Ran the one-dimensional toy again: a particle of unit mass, an attractive delta well, atomic units, and only plane waves with $|k|<K$ allowed. I expected that below some cutoff the waves would be too smooth to feel a point-like well, and the bound state would be lost. Each crossing in (a) fixes a $\kappa$, and the level is $-\kappa^2/2$.

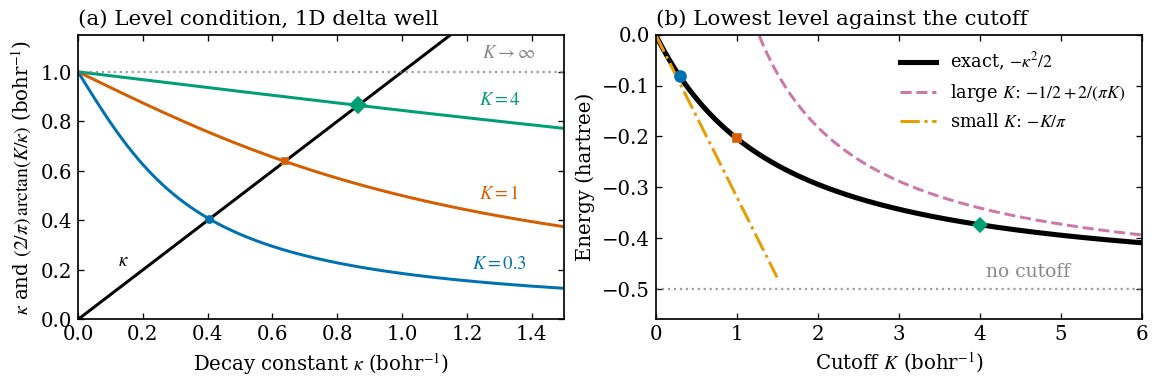

No cutoff loses it. At the left edge of (a), all the coloured curves start from one common height, whatever their $K$, while the black line starts from zero. Lowering $K$ only makes the curve drop sooner, so the crossing slides down the line but can't disappear.

Why should such blunt waves still bind? Guess: with a small $K$, the best the particle can do is to add all allowed waves in phase at the well, with equal weights.

- Density at the well: $K/\pi$, so the potential energy is $-K/\pi$. That is the dash-dotted line in (b).
- Kinetic energy: the mean of $k^2/2$ over the allowed range, $K^2/6$.

Test at the blue circle, $K=0.3$:

$$-\frac{0.3}{\pi}+\frac{0.3^2}{6}=-0.095+0.015=-0.080\ \text{hartree}.$$

The circle sits there, as closely as I can read it. So the gain is linear in $K$ and the cost quadratic: the smaller the cutoff, the more safely the gain wins.

At $K=1$ the same sum gives $-0.15$. The orange square is clearly deeper; the gap can be read off (b). Equal weights have stopped being good. The true weights go as $1/(k^2+\kappa^2)$, and with $\kappa\approx0.64$ from (a), the wave at the edge has only $0.41/1.41\approx0.3$ of the central weight. The particle saves kinetic energy by using its fastest waves less.

Next to this, for the group meeting: in three dimensions the density at the well would grow as $K^3$, against the same $K^2$ cost. There a delta well of fixed strength does lose its bound state when $K$ is small enough. What saves the state on a line is that, as $K$ falls, the gain shrinks more slowly than the cost.